Question: Why does my three-dimensional ADI diffusion solver have a time-step limit?

I am modelling the anneal of a phosphorus-doped contact region in silicon at 900 °C for t = 600 s. My model for the concentration C is ∂C/∂t = D∇²C, with an assumed constant diffusivity D = 10⁻¹⁴ cm²/s at that temperature.

The grid is cubic, with spacing h = 2 nm and nodes i, j, k = 0, …, M along x, y, z, where M = 100. All six faces are reflecting, which I impose with mirror nodes: C(−1) = C(1) and C(M+1) = C(M−1) along each axis. The face z = 0 is the wafer surface, and x = 0 and y = 0 are symmetry planes of the contact. Initially C = C₀ = 10²⁰ cm⁻³ at the nodes with i ≤ m, j ≤ m and k ≤ ℓ, where m = 10 and ℓ = 6, and C = 0 elsewhere.

Let X be the second difference along x,

XC(i,j,k) = C(i+1,j,k) − 2C(i,j,k) + C(i−1,j,k),

and let Y and Z be those along y and z. I extended the Peaceman–Rachford alternating-direction implicit (ADI) method by splitting each step Δt into three stages of length Δt/3, each implicit in one direction. With r = DΔt/h², step n + 1 reads

C′ − Cⁿ = (r/3)(XC′ + YCⁿ + ZCⁿ),
C″ − C′ = (r/3)(XC′ + YC″ + ZC′),
Cⁿ⁺¹ − C″ = (r/3)(XC″ + YC″ + ZCⁿ⁺¹).

(a) For which Δt is this stable?
(b) Why does the two-dimensional method have no such limit?
(c) What happens with Δt = 8 s? Would a dose check, or a test on a laterally uniform layer, reveal it?
(d) Is Δt = 5 s stable, and how fast does it damp the grid-scale oscillation?

Answer

Your scheme is stable for r ≤ 3/2 and unstable above that, so you need Δt ≤ 6 s. The numbers below belong to the model with the assumed constant D, and the analysis takes the arithmetic to be free of rounding.

The amplification factor

Along one axis, the functions cos(θi) with θ = πν/M and ν = 0, …, M satisfy both mirror conditions. The addition theorem for cosines gives

X cos(θi) = (2 cos θ − 2) cos(θi) = −4 sin²(θ/2) cos(θi).

Define the grid mean

⟨f⟩ = M⁻³ Σ w(i) w(j) w(k) f(i,j,k),

with w = 1/2 at the two end nodes and w = 1 elsewhere, so that ⟨1⟩ = 1. With these weights X is symmetric, and its M + 1 eigenvalues along an axis are distinct. The products cos(θ₁i) cos(θ₂j) cos(θ₃k) therefore form a complete orthogonal set of modes, and each evolves on its own.

For one such mode put

a = (4r/3) sin²(θ₁/2), b = (4r/3) sin²(θ₂/2), c = (4r/3) sin²(θ₃/2).

Each of these lies between 0 and 4r/3. If the mode has amplitude A, the first stage gives A′ − A = −aA′ − (b + c)A, or

A′ = A(1 − b − c)/(1 + a).

The other two stages follow by permuting a, b and c. A whole step thus multiplies the amplitude by

G = (1 − b − c)(1 − a − c)(1 − a − b) / [(1 + a)(1 + b)(1 + c)].   (1)

Call the scheme stable if ⟨C²⟩ cannot grow, whatever the initial data. By orthogonality this is equivalent to |G| ≤ 1 for every mode.

(a) The stability limit

The sawtooth mode has θ₁ = θ₂ = θ₃ = π and takes the values (−1)^(i+j+k). For it a = b = c = 4r/3, and (1) becomes

Gₛ = [(1 − 8r/3)/(1 + 4r/3)]³.   (2)

The bracket is less than 1 for r > 0. It stays at or above −1 as long as

8r/3 − 1 ≤ 1 + 4r/3, that is, r ≤ 3/2.

This condition is necessary. To see that it is also sufficient, write the square of (1) as

G² = f(a,b) f(b,c) f(a,c), where f(a,b) = (1 − a − b)²/[(1 + a)(1 + b)].

The denominator of f minus its numerator is

(1 + a)(1 + b) − (1 − a − b)² = (3/2)a(2 − a) + (3/2)b(2 − b) + (a − b)²/2.

For r ≤ 3/2, the numbers a, b and c lie between 0 and 2, so no term on the right is negative. Each factor f is then at most 1, and |G| ≤ 1 for every mode.

With D = 1 nm²/s, the largest stable step is

Δtₘₐₓ = 3h²/(2D) = 3 × (2 nm)²/(2 × 1 nm²/s) = 6 s.

(b) Why two dimensions differ

The Peaceman–Rachford method has two stages of length Δt/2, the first implicit in x and explicit in y, the second the reverse. With p = 2r sin²(θ₁/2) and q = 2r sin²(θ₂/2), the same calculation gives the stage factors (1 − q)/(1 + p) and (1 − p)/(1 + q). Their product can be regrouped as

G₂ = [(1 − p)/(1 + p)] × [(1 − q)/(1 + q)].

Since |1 − p| ≤ 1 + p for p ≥ 0, and likewise for q, we have |G₂| ≤ 1 at every r. Each direction is treated explicitly once and implicitly once, and the implicit denominator bounds the explicit numerator.

In your scheme each stage has two explicit directions against one implicit direction. As r → ∞, the sawtooth factor of one stage tends to −2, and Gₛ tends to −8.

(c) The run with Δt = 8 s

Here

r = (1 nm²/s × 8 s)/(2 nm)² = 2,

and (2) gives Gₛ = −1.651. The sawtooth changes sign and grows at every step.

Its amplitude is S = ⟨(−1)^(i+j+k) C⟩. For your initial block this factorises into three sums of the form

(1/M)(1/2 − 1 + 1 − … + (−1)^m) = (−1)^m/(2M),

with ℓ in place of m along z. The sharp edges of the block therefore supply the starting amplitude

|S₀| = C₀/(2M)³ = 1.25 × 10¹³ cm⁻³,

and after n steps |Sₙ| = |S₀| |Gₛ|ⁿ.

The mean concentration is the amplitude of the mode a = b = c = 0, for which G = 1. It keeps its initial value

⟨C⟩ = C₀(m + 1/2)²(ℓ + 1/2)/M³ = 7.17 × 10¹⁶ cm⁻³.

The dose is conserved even in an unstable run, so a dose check reveals nothing.

If no nodal value is negative, then |S| ≤ ⟨|C|⟩ = ⟨C⟩. A negative concentration must therefore be present once |Sₙ| exceeds ⟨C⟩, which happens for

n > ln(⟨C⟩/|S₀|)/ln|Gₛ| = 17.3.

That is by step 18 at the latest, or 144 s into the anneal.

Also, |S| cannot exceed the largest nodal value of |C|. Some node must have |C| > C₀ once

n > ln(C₀/|S₀|)/ln|Gₛ| = 31.7,

that is, by step 32, or 256 s. Both outcomes violate the maximum principle of the diffusion equation with reflecting walls, which keeps C between 0 and C₀. At the end of the anneal, after 75 steps, the sawtooth has grown by a factor of 2.1 × 10¹⁶ to |S| = 2.6 × 10²⁹ cm⁻³.

A laterally uniform layer consists of modes with a = b = 0, for which (1) reduces to

G = (1 − c)²/(1 + c).

This is at most 1 when c(c − 3) ≤ 0. Since c reaches 4r/3, such a test is stable up to r = 9/4, or

Δt = 9h²/(4D) = 9 s.

At your step, its sawtooth in depth is multiplied by 0.758 per step and decays. The uniform-layer test thus misses the instability for steps above 6 s and up to 9 s, and yours lies in that range.

Compared with the sawtooth of a uniform layer and that of the two-dimensional method, the three-dimensional sawtooth is the first to leave the stable band |G| ≤ 1, as the plot of their factors against Δt shows for h = 2 nm and D = 1 nm²/s. Its factor Gₛ falls through −1 at 6 s, whereas the layer's factor rises through +1 only at 9 s and the two-dimensional G₂ never leaves the band. At your step of 8 s, only Gₛ lies outside it.

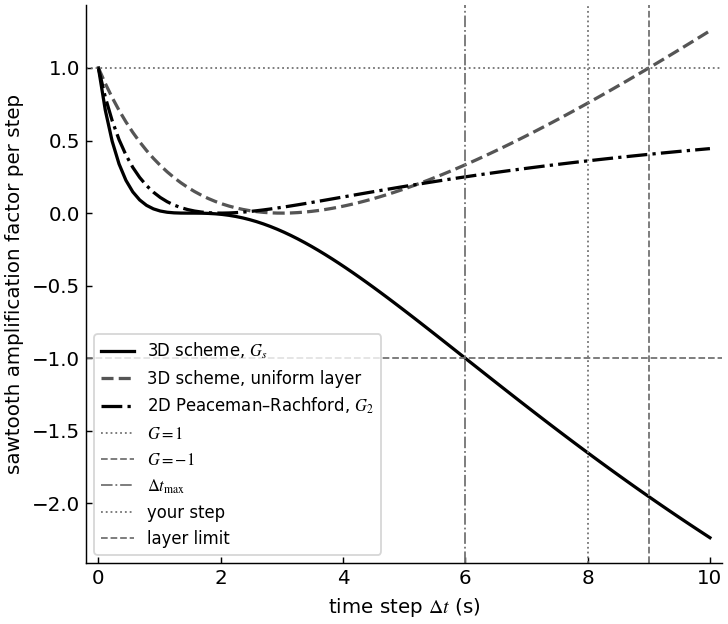

(d) The run with Δt = 5 s

Now r = 1.25, which is below 3/2, so the run is stable by part (a). Equation (2) gives Gₛ = −0.670.

For comparison, keep the grid but let time be continuous. The sawtooth then obeys dS/dt = −12DS/h² and falls by exp(−12r) = 3.06 × 10⁻⁷ over the same interval. Your scheme damps it more slowly and flips its sign at each step. Over the 120 steps of the anneal, it nevertheless multiplies the magnitude of the sawtooth by 1.3 × 10⁻²¹.